\paragraph{Conventions.}
A deposit grows on a rigid substrate as columnar grains of width $L$, one layer of thickness $a$ after another. The part of a grain boundary that lies within one layer is a \emph{segment}. The stress $\sigma$ is the equibiaxial stress in the plane of the film, counted positive in tension. The growth rate $v$ is the speed at which the top of a boundary rises. Growth is called steady when $L$, $v$ and the shape of the surface do not change, and $v$ is then also the rate at which the mean thickness increases. The kinetic law for the steady growth stress reads
\begin{equation}\label{eq:law}
\sigma=\sigma_C+(\sigma_T-\sigma_C)\exp\!\left(-\frac{\beta D}{Lv}\right).
\end{equation}
Here $\sigma_T>0$ is the stress at which a segment forms, $\sigma_C$ is the stress toward which it relaxes, $D$ is a diffusivity and $\beta$ is a pure number.

\paragraph{What the general statement gives.}
Suppose that each segment forms at $\sigma_T$, relaxes exponentially toward $\sigma_C$ with a time constant $\tau$, and keeps the stress it has when the next layer buries it. Burial comes after the time $t_b=a/v$. The fraction $f$ of the initial excess stress that survives is therefore
\begin{equation}\label{eq:general}
f\equiv\frac{\sigma-\sigma_C}{\sigma_T-\sigma_C}=e^{-\lambda},
\qquad
\lambda\equiv\frac{t_b}{\tau}=\frac{a}{v\tau}.
\end{equation}
This argument gives the dependence on $v$. It contains no grain size and assigns no value to $\sigma_C$. To reach Eq.~\eqref{eq:law} one must still show that the relaxation is exponential and that $\tau=aL/(\beta D)$, with $\beta$ independent of $L$.

\paragraph{The smallest model: one open layer, one variable.}
Take the following premises.
\begin{enumerate}
\item The grains are square columns of side $L\gg a$, and an atom occupies the volume $\Omega=a^3$. Each layer is linearly elastic, carries a uniform stress and is mechanically independent of the other layers.
\item The top layer forms at the stress $\sigma_T$. Its segments are open, which means that they exchange atoms with the growth surface. All lower segments are closed.
\item The surface is a reservoir of atoms at temperature $T$. Its chemical potential exceeds that of an atom in a stress-free boundary by a constant $\delta\mu>0$.
\item The net rate at which atoms enter an open segment is proportional to the drop in chemical potential from the surface to the segment.
\item Every layer stays open for the same time $t_b=a/v$.
\end{enumerate}
A grain has four side faces, each shared with a neighbour, so within one layer it owns $2L/a$ boundary sites. Let $N$ extra atoms have entered these sites, spread evenly over them. The whole state of the open layer is then one number,
\begin{equation}\label{eq:n}
n=\frac{Na}{2L},
\end{equation}
the mean number of inserted atoms per site. An inserted atom is taken to join the lattice of an adjoining grain and to leave its site available. Accordingly $n$ is treated as continuous and may exceed one.

\paragraph{Where the grain size enters.}
The inserted atoms add a width $na$ to each grain along each of the two in-plane axes. The substrate holds the repeat distance at $L$, so the elastic strain along each axis changes by $-na/L$. With the biaxial modulus $M$,
\begin{equation}\label{eq:stress}
\sigma=\sigma_T-\Delta\,n,
\qquad
\Delta=\frac{Ma}{L}.
\end{equation}
The step $\Delta$ is the stress removed by one atom per site. It varies as $1/L$ because a fixed added width is shared by the whole grain.

For $M$, take cubic grains with a cube axis along the film normal. An in-plane elastic strain $\varepsilon$ and a normal strain $\varepsilon_z$ give the normal stress $2C_{12}\varepsilon+C_{11}\varepsilon_z$, which vanishes because the surface is free. Putting $\varepsilon_z=-2C_{12}\varepsilon/C_{11}$ into $\sigma=(C_{11}+C_{12})\varepsilon+C_{12}\varepsilon_z$ gives
\begin{equation}\label{eq:M}
M=\frac{\sigma}{\varepsilon}=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}}.
\end{equation}

\paragraph{Why the limiting stress is compressive.}
Each in-plane axis contributes $\sigma\varepsilon/2$ to the elastic energy density, which is thus $\sigma^2/M$. One layer of one grain has the volume $L^2a$, and each atom taken from the reservoir lowers the free energy by $\delta\mu$. Up to a constant, the free energy of layer and reservoir is
\begin{equation}\label{eq:G}
G(N)=\frac{\sigma^2}{M}\,L^2a-N\,\delta\mu .
\end{equation}
Equations~\eqref{eq:n} and \eqref{eq:stress} give $d\sigma/dN=-Ma^2/(2L^2)$, so that
\begin{equation}\label{eq:drive}
-\frac{dG}{dN}=\delta\mu+\Omega\sigma=\Omega\,(\sigma-\sigma_C),
\qquad
\sigma_C=-\frac{\delta\mu}{\Omega}.
\end{equation}
This is the drop in chemical potential named in premise 4. It is still positive at zero stress, so atoms continue to enter after the initial tension has gone. The parabola $G(N)$ has its minimum at $\sigma_C$, where the elastic work of inserting one more atom equals $\delta\mu$. Both $M$ and $L$ have cancelled from $\sigma_C$, and its negative sign follows from $\delta\mu>0$.

\paragraph{What $\beta$ and $D$ stand for.}
Each boundary site has two neighbouring surface sites, one on either grain, and each of these holds a mobile atom with probability $c$. Define $D$ so that such an atom hops into the boundary with frequency $D/a^2$ when surface and boundary are in equilibrium. Insertion and removal then both proceed at the rate $w=2cD/a^2$ per site. Away from equilibrium, detailed balance requires the insertion rate $w_+$ and the removal rate $w_-$ to obey
\begin{equation}\label{eq:balance}
\frac{w_+}{w_-}=e^{x},
\qquad
x=\frac{\Omega\,(\sigma-\sigma_C)}{k_BT},
\end{equation}
where $k_B$ is Boltzmann's constant. The difference $w_+-w_-=w_-(e^x-1)$ equals $wx$ to first order in $x$. This fixes the coefficient in the linear law of premise 4:
\begin{equation}\label{eq:rate}
\frac{dn}{dt}=wx=\frac{w\Omega}{k_BT}\,(\sigma_T-\sigma_C-\Delta\,n).
\end{equation}

\paragraph{The solution in closed form.}
Equation~\eqref{eq:rate} is linear with constant coefficients. With $n=0$ at the moment the layer forms, its solution is
\begin{equation}\label{eq:solution}
n(t)=n_\infty\left(1-e^{-t/\tau}\right),
\qquad
n_\infty=\frac{\sigma_T-\sigma_C}{\Delta},
\end{equation}
where
\begin{equation}\label{eq:tau}
\frac{1}{\tau}=\frac{w\Omega\Delta}{k_BT}=\frac{\beta D}{aL},
\qquad
\beta=\frac{2cM\Omega}{k_BT}.
\end{equation}
By Eq.~\eqref{eq:stress} the stress of the open layer is $\sigma_C+(\sigma_T-\sigma_C)e^{-t/\tau}$. Burial at $t=t_b$ freezes it with the exponent
\begin{equation}\label{eq:lambda}
\lambda=\frac{a}{v}\,\frac{\beta D}{aL}=\frac{v_*}{v},
\qquad
v_*=\frac{\beta D}{L}.
\end{equation}
This is Eq.~\eqref{eq:law}, obtained from premises 1--5 with no further approximation.

\paragraph{The model against the general statement.}
The model supplies each item that Eq.~\eqref{eq:general} left open. The relaxation is exponential because a quadratic free energy is combined with a linear rate law. The limit $\sigma_C$ is set by the reservoir. The time constant is proportional to $L$ because a wider grain needs more atoms per site for the same change of stress, while the supply per site at a given stress does not depend on $L$.

The curve $\sigma(v)$ has three parameters, $\sigma_T$, $\sigma_C$ and $v_*$. A known curve and a known grain size therefore determine the product $\beta D$ and leave its two factors undetermined. Doubling $c$ and halving $D$, for instance, changes no stress.

\paragraph{Which stress the film keeps.}
The stored value is the stress at the end of the open interval, since nothing changes after burial. A film of closed layers with stresses $\sigma_i$ and total thickness $h$ carries the force per unit width
\begin{equation}\label{eq:force}
\mathcal{F}=a\sum_i\sigma_i .
\end{equation}
Each further layer adds $a$ to $h$ and $a\sigma$ to $\mathcal{F}$, so Eq.~\eqref{eq:law} gives the slope of $\mathcal{F}$ against $h$. If the whole film grows steadily at one rate, this slope is also the mean stress $\mathcal{F}/h$. If it grows in stages at different rates, the mean stress is the average of the stage values weighted by their thicknesses.

\paragraph{Numbers for copper from an additive-free sulfate bath.}
Take $L=200$~nm and $T=298$~K. The absence of additives is represented by leaving every boundary site available and letting no foreign species enter it. The compiled room-temperature constants of copper listed by Blaschke are $C_{11}=168.3$~GPa and $C_{12}=121.2$~GPa. With the assumed cube-axis texture, Eq.~\eqref{eq:M} gives $M=115$~GPa.

The remaining parameters are assumed: $a=0.23$~nm, $c=0.01$, $D=100$~nm$^2$/s, $\delta\mu=5$~meV and $\sigma_T=200$~MPa, all taken to be independent of $v$. The results below are therefore those of the model and not properties of a particular copper deposit.

The atomic volume is $\Omega=0.0122$~nm$^3$, and the limiting stress is $\sigma_C=-65.8$~MPa. One atom per site removes $\Delta=132$~MPa, so full relaxation takes $n_\infty=2.01$ atoms per site. The kinetic quantities are $w=37.8$~s$^{-1}$, $\beta=6.80$, $\tau=0.0677$~s and $v_*=3.40$~nm/s.

At $v=2$~nm/s a layer stays open for $t_b=0.115$~s, which makes $\lambda=1.70$. In that time $n=1.64$ atoms enter each site, and the layer is buried at $\sigma=-17.3$~MPa. To express the rate as a current density $j$, assume that all the current drives $\mathrm{Cu}^{2+}+2e^-\to\mathrm{Cu}$ and that the deposit holds one atom per volume $\Omega$. Then $j=2e_0v/\Omega$, with $e_0$ the elementary charge, and the same steps give the following values.

\begin{center}
\begin{tabular}{rrrrr}
\hline
$v$ (nm/s) & $j$ (mA/cm$^2$) & $\lambda$ & $n(t_b)$ & $\sigma$ (MPa)\\
\hline
0.5 & 1.32 & 6.80 & 2.01 & $-65.5$\\
1 & 2.63 & 3.40 & 1.94 & $-57.0$\\
2 & 5.27 & 1.70 & 1.64 & $-17.3$\\
5 & 13.2 & 0.680 & 0.992 & $68.9$\\
10 & 26.3 & 0.340 & 0.580 & $123.4$\\
50 & 132 & 0.0680 & 0.132 & $182.5$\\
\hline
\end{tabular}
\end{center}

\paragraph{The rate that leaves no stress.}
Differentiating Eq.~\eqref{eq:law} at fixed $\sigma_T$, $\sigma_C$ and $v_*$ gives
\begin{equation}\label{eq:slope}
\frac{\partial\sigma}{\partial\ln v}=(\sigma_T-\sigma_C)\,\lambda e^{-\lambda}>0 .
\end{equation}
The stress thus rises monotonically from $\sigma_C$ at $v\to0$ to $\sigma_T$ at $v\to\infty$. On a logarithmic rate axis the curve is steepest at $\lambda=1$, that is at $v=v_*$, where the slope is 97.8~MPa per unit of $\ln v$. Since the two limits have opposite signs, the stress vanishes at one rate $v_0$. Setting $\sigma=0$ gives
\begin{equation}\label{eq:zero}
v_0=\frac{v_*}{\lambda_0},
\qquad
\lambda_0=\ln(1+r),
\qquad
r=\frac{\sigma_T}{|\sigma_C|}.
\end{equation}
In the copper model $r=3.04$ and $v_0=2.44$~nm/s, which corresponds to $j=6.41$~mA/cm$^2$. Slower plating leaves compression and faster plating leaves tension.

\paragraph{Whether finer grains lower the stress.}
At fixed $\sigma_T$, grain size and rate enter through the product $Lv$, so halving $L$ has the same effect as halving $v$. Suppose instead that forming a boundary converts a fixed energy $\gamma$ per unit area into elastic energy. One layer of one grain owns the boundary area $2La$, so $\sigma_T^2L^2a/M=2\gamma La$ and $\sigma_T=(2M\gamma/L)^{1/2}$. Then
\begin{equation}\label{eq:size}
\frac{\partial\sigma}{\partial\ln L}
=e^{-\lambda}\left[\lambda\,(\sigma_T-\sigma_C)-\frac{\sigma_T}{2}\right].
\end{equation}
The first term comes from the slower relaxation of wider grains and the second from their lower initial stress. The two cancel at $\lambda=\sigma_T/[2(\sigma_T-\sigma_C)]$. With $\gamma$ chosen to reproduce the assumed $\sigma_T$ at $L=200$~nm, this happens at $v=9.04$~nm/s. Below that rate a slight refinement of the grains shifts the stress toward compression, and above it toward tension.

\paragraph{What the linear rate law contributes.}
Equation~\eqref{eq:balance} fixes the ratio of the two rates and leaves their separate dependence on $x$ open. A new layer starts at $x_T=\Omega(\sigma_T-\sigma_C)/(k_BT)$, which is 0.786 in the copper model. Replace premise 4 by either of two rate laws that satisfy detailed balance at every $x$. In both cases Eqs.~\eqref{eq:stress} and \eqref{eq:tau} give $dx/dt=-(w_+-w_-)/(w\tau)$.

In the symmetric case $w_\pm=we^{\pm x/2}$, so that $dx/dt=-(2/\tau)\sinh(x/2)$. Separating the variables and integrating up to burial gives
\begin{equation}\label{eq:sym}
\tanh\frac{x}{4}=e^{-\lambda}\tanh\frac{x_T}{4}.
\end{equation}
Because $2\sinh(x/2)>x$ for $x>0$, the relaxation is faster than the linear one and $x<x_Te^{-\lambda}$. Because $\tanh(x/4)<x/4$, also $x>4e^{-\lambda}\tanh(x_T/4)$. At every plating rate, $\sigma-\sigma_C$ therefore lies between $(4/x_T)\tanh(x_T/4)=0.987$ and 1 times its value from Eq.~\eqref{eq:law}.

In the one-sided case $w_+=w$ and $w_-=we^{-x}$, so that $dx/dt=-(1-e^{-x})/\tau$. Now the quantity $e^x-1$ decays exponentially, and at burial
\begin{equation}\label{eq:asym}
e^{x}-1=e^{-\lambda}\left(e^{x_T}-1\right).
\end{equation}
The inequalities $1-e^{-x}<x<e^x-1$ place $\sigma-\sigma_C$ between 1 and $(e^{x_T}-1)/x_T=1.52$ times its value from Eq.~\eqref{eq:law}. Both pairs of bounds close on 1 as $x_T\to0$. Each nonlinear law thus reduces to Eq.~\eqref{eq:law} when $\Omega(\sigma_T-\sigma_C)\ll k_BT$.

\paragraph{What burial contributes.}
Return to the linear rate law and change premise 2. Let the top $m$ layers be open, and let them share atoms instantly, so that they have a common stress. Atoms still enter through the top sites at the rate $wx$, but they are divided among $m$ layers, and the time constant becomes $m\tau$. Keep $\lambda=t_b/\tau$ as before.

Let $f_k$ be the common value of $f$ at the end of the $k$th interval. The lowest open layer then closes with that value, and a new layer arrives with $f=1$. Sharing conserves atoms and stress is linear in $n$, so the open layers take the mean of one new and $m-1$ old values. After the next interval of relaxation,
\begin{equation}\label{eq:map}
f_{k+1}=e^{-\lambda/m}\,\frac{1+(m-1)f_k}{m}.
\end{equation}
The coefficient of $f_k$ is non-negative and less than one, so the sequence converges to the fixed point
\begin{equation}\label{eq:fm}
f^{(m)}=\frac{1}{1+m\left(e^{\lambda/m}-1\right)}
=1-\lambda+\left(1-\frac{1}{2m}\right)\lambda^2+O(\lambda^3).
\end{equation}
For $m=1$ this is $e^{-\lambda}$, and for $m\to\infty$ it is $1/(1+\lambda)$. The term linear in $\lambda$ is the same for every $m$, so the first correction to $\sigma_T$ at fast plating does not reveal how many layers are open. The single exponential of Eq.~\eqref{eq:law} belongs to $m=1$. Zero stress requires $f=1/(1+r)$, which gives $\lambda_0=m\ln(1+r/m)$.

\paragraph{What the fixed interval contributes.}
Keep one open layer and change premise 5, so that the open time $t$ varies at random from layer to layer with mean $t_b$. The mean growth rate is still $a/t_b$. All layers have the same thickness, so the mean stress of a thick film follows from the average of $e^{-t/\tau}$ over the open times. This function is convex, and Jensen's inequality gives $\langle f\rangle\ge e^{-\lambda}$: scatter in the open times shifts the stress toward tension. If burial occurs with a constant probability $1/t_b$ per unit time,
\begin{equation}\label{eq:random}
\langle f\rangle=\int_0^\infty e^{-t/\tau}\,e^{-t/t_b}\,\frac{dt}{t_b}=\frac{1}{1+\lambda}.
\end{equation}
This coincides with the limit $m\to\infty$ of Eq.~\eqref{eq:fm}. The steady curve $\sigma(v)$ therefore cannot distinguish this random burial from a boundary that is open to great depth.

\paragraph{The variants side by side.}
The table uses the same copper parameters in every row. For the nonlinear rate laws, $\lambda_0$ follows from Eqs.~\eqref{eq:sym} and \eqref{eq:asym} with $x=\delta\mu/(k_BT)=0.195$, the value of $x$ at zero stress.

\begin{center}
\begin{tabular}{lrrr}
\hline
Model & $\sigma$ at $v_*$ (MPa) & $\lambda_0$ & $v_0$ (nm/s)\\
\hline
Premises 1--5 & 32.0 & 1.40 & 2.44\\
Symmetric rates & 30.9 & 1.38 & 2.46\\
One-sided rates & 57.4 & 1.72 & 1.98\\
Two open layers & 49.9 & 1.85 & 1.84\\
$m\to\infty$, or random burial & 67.1 & 3.04 & 1.12\\
\hline
\end{tabular}
\end{center}

In every row the stress runs from $\sigma_C$ to $\sigma_T$ as the rate increases, and at fixed $\sigma_T$ it depends on $L$ and $v$ through $\beta D/(Lv)$. The shape between the limits differs from row to row, and the stress-free rate of the first row is 2.18 times that of the last. The exponential form of Eq.~\eqref{eq:law}, with $\sigma_C$ from Eq.~\eqref{eq:drive} and $\beta$ from Eq.~\eqref{eq:tau}, holds for steady growth under premises 1--5.

Compared with Eq.~\eqref{eq:law}, symmetric rates give almost the same curve $\sigma(v)$, whereas the other three variants lie toward tension and cross zero at slower plating. The figure shows all five for the copper parameters at $L=200$~nm, so that they share $\sigma_T=200$~MPa, $\sigma_C=-65.8$~MPa and $v_*=3.40$~nm/s. As $v$ falls, the curve for $m\to\infty$ or random burial approaches $\sigma_C$ most slowly, because its excess stress decays as $1/(1+\lambda)$ and not exponentially.

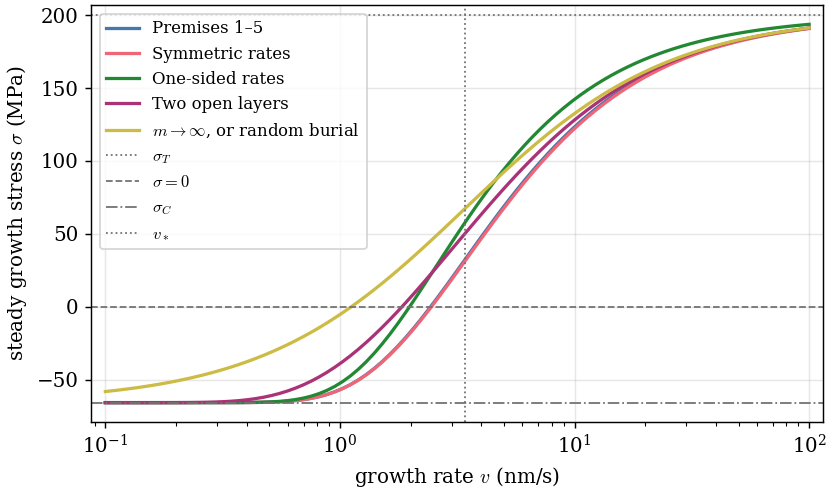

